\section*{Premises and claims}

The Hilbert space has finite dimension $d$. A state is an operator $\rho\ge0$ with $\operatorname{Tr}\rho=1$. The relation $A\le B$ means that $B-A$ is positive semidefinite, $\mathbf 1$ is the identity, and $\|X\|^2=\operatorname{Tr}(X^\dagger X)$. A measurement consists of finitely many nonzero operators $\Pi_j\ge0$ with $\sum_j\Pi_j=\mathbf 1$. Outcome $j$ has the probability $p_j(\rho)=\operatorname{Tr}(\rho\Pi_j)$.

In $N$ independent runs on identically prepared systems, outcome $j$ occurs $n_j$ times. The frequencies $f_j=n_j/N$ add up to one. From here on, sums, products and maxima over $j$ run over the outcomes with $f_j>0$. The probability of the recorded sequence is $\prod_j p_j^{\,n_j}=e^{NL}$, where
\begin{equation}
L(\rho)=\sum_j f_j\ln p_j(\rho).
\label{eq:L}
\end{equation}
Call a state admissible if $p_j(\rho)>0$ for every observed outcome; for the other states $L=-\infty$. For an admissible state define
\begin{equation}
R(\rho)=\sum_j\frac{f_j}{p_j(\rho)}\,\Pi_j ,
\label{eq:R}
\end{equation}
and let $r(\rho)$ be its largest eigenvalue. The operator $R$ is positive semidefinite, and
\begin{equation}
\operatorname{Tr}[\rho R(\rho)]=\sum_j f_j=1 .
\label{eq:mean}
\end{equation}
The following statements are to be proved.

(a) A maximiser of $L$ exists. An admissible state $\hat\rho$ is a maximiser if and only if $\hat R=R(\hat\rho)$ satisfies
\begin{equation}
\hat R\hat\rho=\hat\rho,\qquad \hat R\le\mathbf 1 .
\label{eq:extremal}
\end{equation}

(b) If $\rho$ is admissible, $R=R(\rho)$ and $R\rho\ne\rho$, the diluted step
\begin{equation}
\rho\longmapsto\rho_\varepsilon=
\frac{(\mathbf 1+\varepsilon R)\rho(\mathbf 1+\varepsilon R)}
{\operatorname{Tr}[(\mathbf 1+\varepsilon R)\rho(\mathbf 1+\varepsilon R)]}
\label{eq:step}
\end{equation}
raises $L$ for all sufficiently small $\varepsilon>0$.

\section*{Solution of (a)}

\paragraph{Step 1: existence.}
The states form a closed and bounded subset of a finite-dimensional space, hence a compact set. The function $e^{L}=\prod_j p_j^{\,f_j}$ is continuous on it and therefore attains a maximum. At $\rho=\mathbf 1/d$ each $p_j=\operatorname{Tr}\Pi_j/d$ is positive. The maximum is thus positive, and every maximiser is admissible.

\paragraph{Step 2: the inequality is necessary.}
Let $\hat\rho$ be a maximiser and $\sigma$ any state. For $0\le t<1$ the mixture $\rho_t=(1-t)\hat\rho+t\sigma$ is a state, and it is admissible because $p_j(\rho_t)\ge(1-t)p_j(\hat\rho)$. Since $p_j$ is linear in the state,
\begin{equation}
\left.\frac{dL(\rho_t)}{dt}\right|_{t=0}
=\sum_j f_j\,\frac{p_j(\sigma)-p_j(\hat\rho)}{p_j(\hat\rho)}
=\operatorname{Tr}(\sigma\hat R)-1 .
\label{eq:direction}
\end{equation}
At a maximum this one-sided derivative cannot be positive. The choice $\sigma=|v\rangle\langle v|$ gives $\langle v|\hat R|v\rangle\le1$ for every unit vector $|v\rangle$, which is $\hat R\le\mathbf 1$.

\paragraph{Step 3: the extremal equation follows.}
The operator $K=\mathbf 1-\hat R$ is positive semidefinite and so has a positive semidefinite square root. By \eqref{eq:mean},
\begin{equation}
0=\operatorname{Tr}(K\hat\rho)=\bigl\|K^{1/2}\hat\rho^{1/2}\bigr\|^2 .
\label{eq:slack}
\end{equation}
Hence $K^{1/2}\hat\rho^{1/2}=0$. Multiplying by $K^{1/2}$ on the left and by $\hat\rho^{1/2}$ on the right gives $K\hat\rho=0$, that is, $\hat R\hat\rho=\hat\rho$.

\paragraph{Step 4: sufficiency.}
Let $\rho$ and $\sigma$ be admissible. The logarithm is concave and the $f_j$ are weights of sum one, so Jensen's inequality gives
\begin{equation}
\begin{aligned}
L(\sigma)-L(\rho)&=\sum_j f_j\ln\frac{p_j(\sigma)}{p_j(\rho)}
\le\ln\sum_j f_j\frac{p_j(\sigma)}{p_j(\rho)}\\
&=\ln\operatorname{Tr}[\sigma R(\rho)]\le\ln r(\rho).
\end{aligned}
\label{eq:jensen}
\end{equation}
If $R(\rho)\le\mathbf 1$, the right side is not positive and no state has a larger likelihood than $\rho$. This completes (a). Taking for $\sigma$ a maximiser bounds the deficit of any admissible state by a quantity computed from that state and the data:
\begin{equation}
0\le L(\hat\rho)-L(\rho)\le\ln r(\rho).
\label{eq:certificate}
\end{equation}

\paragraph{Step 5: a criterion for uniqueness.}
If $\hat\rho$ and $\sigma$ are both maximisers, both ends of \eqref{eq:jensen} vanish for $\rho=\hat\rho$, so that $\operatorname{Tr}(K\sigma)=0$. The argument of Step 3 then gives $\hat R\sigma=\sigma$. Every maximiser is therefore supported in the eigenspace of $\hat R$ with eigenvalue one. If this eigenvalue is nondegenerate, the maximiser is unique and pure.

\paragraph{Step 6: the inequality cannot be dropped.}
Take $d=2$, $\Pi_1=\operatorname{diag}(3/4,1/4)$, $\Pi_2=\operatorname{diag}(1/4,3/4)$ and $f_1=f_2=1/2$. The state $\rho=\operatorname{diag}(1,0)$ has $R=\operatorname{diag}(1,5/3)$ and satisfies $R\rho=\rho$. Its value $L=\frac12[\ln(3/4)+\ln(1/4)]$ nevertheless lies below the value $\frac12\ln(1/4)$ of the state $\mathbf 1/2$.

\section*{Solution of (b)}

\paragraph{Step 7: the new state.}
Since $R\ge0$, the operator $\mathbf 1+\varepsilon R$ is positive definite. Thus $\rho_\varepsilon$ is a state of the same rank as $\rho$. Put
\begin{equation}
D=R-\mathbf 1,\qquad \eta=\frac{\varepsilon}{1+\varepsilon},\qquad
V=\operatorname{Tr}(D\rho D)=\bigl\|D\rho^{1/2}\bigr\|^2 .
\label{eq:defs}
\end{equation}
Then $V\ge0$, and $V=0$ is equivalent to $R\rho=\rho$. We have $\mathbf 1+\varepsilon R=(1+\varepsilon)(\mathbf 1+\eta D)$, and $\operatorname{Tr}(\rho D)=0$ by \eqref{eq:mean}. The factor $(1+\varepsilon)^2$ cancels in \eqref{eq:step}, leaving
\begin{equation}
\rho_\varepsilon=\frac{\rho+\eta(D\rho+\rho D)+\eta^2D\rho D}{1+\eta^2V}.
\label{eq:newstate}
\end{equation}
In particular, a state with $R\rho=\rho$ is a fixed point.

\paragraph{Step 8: the change of likelihood.}
With $p_j=p_j(\rho)$ define the real numbers
\begin{equation}
u_j=\frac{\operatorname{Re}\operatorname{Tr}(\Pi_jD\rho)}{p_j},\qquad
w_j=\frac{\operatorname{Tr}(\Pi_jD\rho D)}{p_j}.
\label{eq:uw}
\end{equation}
Inserting \eqref{eq:newstate} into \eqref{eq:L} gives, for $\Delta L=L(\rho_\varepsilon)-L(\rho)$,
\begin{equation}
\Delta L=\sum_j f_j\ln(1+2\eta u_j+\eta^2w_j)-\ln(1+\eta^2V).
\label{eq:change}
\end{equation}
The definition \eqref{eq:R}, together with $RD=D^2+D$ and $D\rho D\ge0$, yields
\begin{equation}
\sum_j f_ju_j=\operatorname{Re}\operatorname{Tr}(RD\rho)=V,\qquad
\sum_j f_jw_j=\operatorname{Tr}(RD\rho D)\le rV,
\label{eq:sums}
\end{equation}
where $r=r(\rho)$. Expanding \eqref{eq:change} with $\eta=\varepsilon+O(\varepsilon^2)$ gives
\begin{equation}
\Delta L=2\varepsilon V+O(\varepsilon^2).
\label{eq:slope}
\end{equation}
The coefficient of $\varepsilon$ is positive when $R\rho\ne\rho$, which proves (b).

\paragraph{Step 9: an explicit range of step sizes.}
Apply the Cauchy--Schwarz inequality to $X=\Pi_j^{1/2}\rho^{1/2}$ and $Y=\Pi_j^{1/2}D\rho^{1/2}$. Here $\|X\|^2=p_j$, $\|Y\|^2=p_jw_j$ and $\operatorname{Re}\operatorname{Tr}(X^\dagger Y)=p_ju_j$, so $u_j^2\le w_j$. Consequently
\[
1+2\eta u_j+\eta^2w_j\ge(1+\eta u_j)^2 .
\]
The function $g(y)=\ln(1+y)-y+y^2$ vanishes at $y=0$. Its derivative $y(1+2y)/(1+y)$ has the sign of $y$ for $y>-1/2$. Hence $\ln(1+y)\ge y-y^2$ for $y\ge-1/2$.

Let $\xi=\max_j|u_j|$ and suppose $\eta\xi\le1/2$. Using this inequality with $y=\eta u_j$, then $\ln(1+\eta^2V)\le\eta^2V$, and finally $u_j^2\le w_j$ with \eqref{eq:sums}, we obtain
\begin{equation}
\begin{aligned}
\Delta L&\ge2\sum_j f_j(\eta u_j-\eta^2u_j^2)-\eta^2V\\
&\ge\eta V\,[\,2-(2r+1)\eta\,].
\end{aligned}
\label{eq:gain}
\end{equation}
For $V>0$ the likelihood therefore rises whenever
\begin{equation}
0<\eta<\frac{2}{2r+1}\qquad\text{and}\qquad\eta\xi\le\frac12 .
\label{eq:range}
\end{equation}
A state of full rank is invertible, so for it $V=0$ implies $R=\mathbf 1$. An iteration started at full rank keeps that rank by Step 7. Each of its iterates is thus either a maximiser or is improved by a step that obeys \eqref{eq:range}.

\section*{Illustration: binned homodyne data}

\paragraph{Model.}
For a mode with $[a,a^\dagger]=1$ and number states $|n\rangle$, the squeezed vacuum with parameter $s>0$ is proportional to $\exp(-\tau a^{\dagger2}/2)|0\rangle$, where $\tau=\tanh s$. Subtracting one photon gives
\begin{equation}
a\,e^{-\tau a^{\dagger2}/2}|0\rangle
=-\tau a^\dagger e^{-\tau a^{\dagger2}/2}|0\rangle
\propto|1\rangle-\sqrt{3/2}\,\tau\,|3\rangle+\cdots,
\label{eq:subtracted}
\end{equation}
a superposition of odd photon numbers. As an assumed model, take a lossless detector and restrict the unknown state to the span of $|1\rangle$ and $|3\rangle$. All matrices below refer to this ordered basis.

The detector measures $x_\theta=(ae^{-i\theta}+a^\dagger e^{i\theta})/\sqrt2$, whose eigenstates obey
\[
\langle x,\theta|n\rangle=e^{-in\theta}\psi_n(x),\qquad
\psi_n(x)=\frac{H_n(x)\,e^{-x^2/2}}{\sqrt{2^nn!\sqrt\pi}},
\]
with the Hermite polynomials $H_1=2x$ and $H_3=4x(2x^2-3)$. Each run uses $\theta=0$ or $\theta=\pi/2$ with probability $1/2$. The reading is sorted into the inner bin $|x|<1$, the middle bin $1\le|x|<2$ or the outer bin $|x|\ge2$. The outcome with phase $\theta_j$ and bin $B_j$ has
\begin{equation}
\langle m|\Pi_j|n\rangle=\frac12\,e^{i(m-n)\theta_j}\int_{B_j}\psi_m(x)\psi_n(x)\,dx .
\label{eq:povm}
\end{equation}
These six real matrices add up to $\mathbf 1$ by the orthonormality of the $\psi_n$. The table lists them with made-up counts, $N=2000$ in all, and with the fitted counts of the maximiser found below.

\begin{center}
\begin{tabular}{cccrrrrr}
\hline
$j$ & $\theta_j$ & bin & $2\langle1|\Pi_j|1\rangle$ & $2\langle1|\Pi_j|3\rangle$ & $2\langle3|\Pi_j|3\rangle$ & $n_j$ & $Np_j(\hat\rho)$\\
\hline
1 & $0$ & inner & $0.4276$ & $-0.3389$ & $0.2892$ & $590$ & $584.8$\\
2 & $0$ & middle & $0.5264$ & $0.2039$ & $0.2790$ & $406$ & $410.6$\\
3 & $0$ & outer & $0.0460$ & $0.1350$ & $0.4318$ & $4$ & $4.6$\\
4 & $\pi/2$ & inner & $0.4276$ & $0.3389$ & $0.2892$ & $250$ & $252.7$\\
5 & $\pi/2$ & middle & $0.5264$ & $-0.2039$ & $0.2790$ & $622$ & $610.4$\\
6 & $\pi/2$ & outer & $0.0460$ & $-0.1350$ & $0.4318$ & $128$ & $136.9$\\
\hline
\end{tabular}
\end{center}

\paragraph{Solving the extremal equation.}
Try the pure state $|\phi\rangle=\cos\phi\,|1\rangle+\sin\phi\,|3\rangle$. Its derivative $|\chi\rangle=-\sin\phi\,|1\rangle+\cos\phi\,|3\rangle$ is a unit vector orthogonal to it. Because the $\Pi_j$ are real, $dp_j/d\phi=2\langle\chi|\Pi_j|\phi\rangle$, and so
\begin{equation}
\frac{dL}{d\phi}=2\langle\chi|R|\phi\rangle .
\label{eq:angle}
\end{equation}
Since $\langle\phi|R|\phi\rangle=1$ by \eqref{eq:mean}, a zero of \eqref{eq:angle} solves $R\rho=\rho$. Numerically there is a zero at $\hat\phi=-0.2560$ rad, where $L=-1.4956$ and
\begin{equation}
\hat\rho=\begin{pmatrix}0.9359 & -0.2450\\ -0.2450 & 0.0641\end{pmatrix},\qquad
\hat R=\begin{pmatrix}0.9971 & -0.0109\\ -0.0109 & 0.9583\end{pmatrix}.
\label{eq:solution}
\end{equation}
The eigenvalues of $\hat R$ are $1$ and $0.9554$, the second being smaller than one. Both conditions \eqref{eq:extremal} hold. By Step 5, $\hat\rho$ is the unique maximiser among all states of the model, mixed and complex ones included. Its amplitude ratio $\tan\hat\phi$ equals that of \eqref{eq:subtracted} for $s=0.217$.

No state of the model reproduces the frequencies. A state with $p_j=f_j$ for all six outcomes would have $R=\mathbf 1$ and would be a maximiser, whereas the unique maximiser has $\hat R\ne\mathbf 1$.

\paragraph{Running the diluted iteration.}
Start from $\rho_0=\mathbf 1/2$ with $\varepsilon=1$, so that $\eta=0.5$. At this state $V=0.0972$, $r=1.312$ and $\xi=0.291$, and both conditions \eqref{eq:range} are met. The bound \eqref{eq:gain} guarantees $\Delta L\ge0.0091$, and the first step gives $\Delta L=0.0782$. Repeating \eqref{eq:step}, with $R$ recomputed at each step, produces the iterates $\rho_k$:

\begin{center}
\begin{tabular}{crrrr}
\hline
$k$ & $\langle1|\rho_k|1\rangle$ & $\langle1|\rho_k|3\rangle$ & $L(\hat\rho)-L(\rho_k)$ & $\ln r(\rho_k)$\\
\hline
0 & $1/2$ & $0$ & $0.1905$ & $0.2714$\\
1 & $0.5906$ & $-0.1223$ & $0.1124$ & $0.1406$\\
2 & $0.6666$ & $-0.1771$ & $0.0758$ & $0.0920$\\
4 & $0.7783$ & $-0.2159$ & $0.0372$ & $0.0459$\\
8 & $0.8805$ & $-0.2359$ & $0.0099$ & $0.0126$\\
\hline
\end{tabular}
\end{center}

The deficit falls from row to row and lies below $\ln r(\rho_k)$, as \eqref{eq:certificate} requires. It stays positive after any finite number of steps, because every iterate has rank two while the unique maximiser has rank one.

How cautious is the guaranteed range of step sizes? The plot shows the exact gain $\Delta L$ of the first step from $\rho_0$ against $\varepsilon$, together with its term of first order in $\eta$ and the lower bound \eqref{eq:gain}, for which $V=0.0972$ and $r=1.312$. The curves agree for small steps, but the bound falls to zero at $\varepsilon=1.23$, the end of the range \eqref{eq:range}, where the exact gain is still positive and rising.

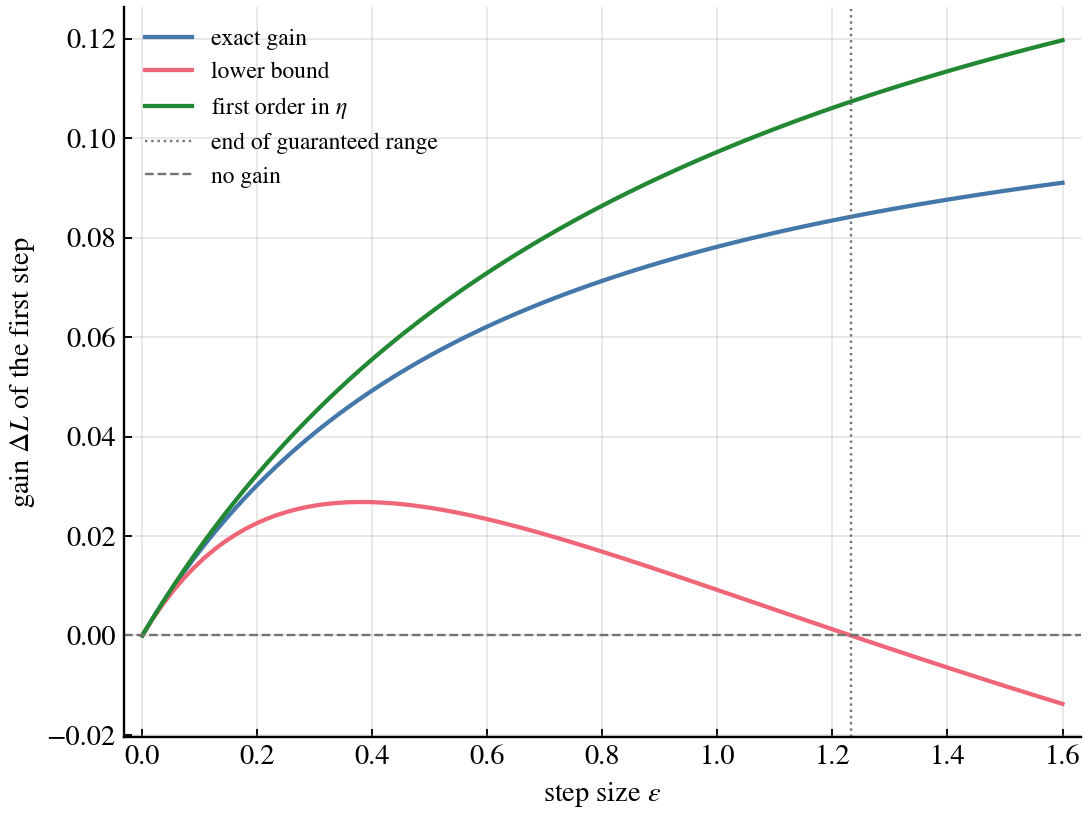

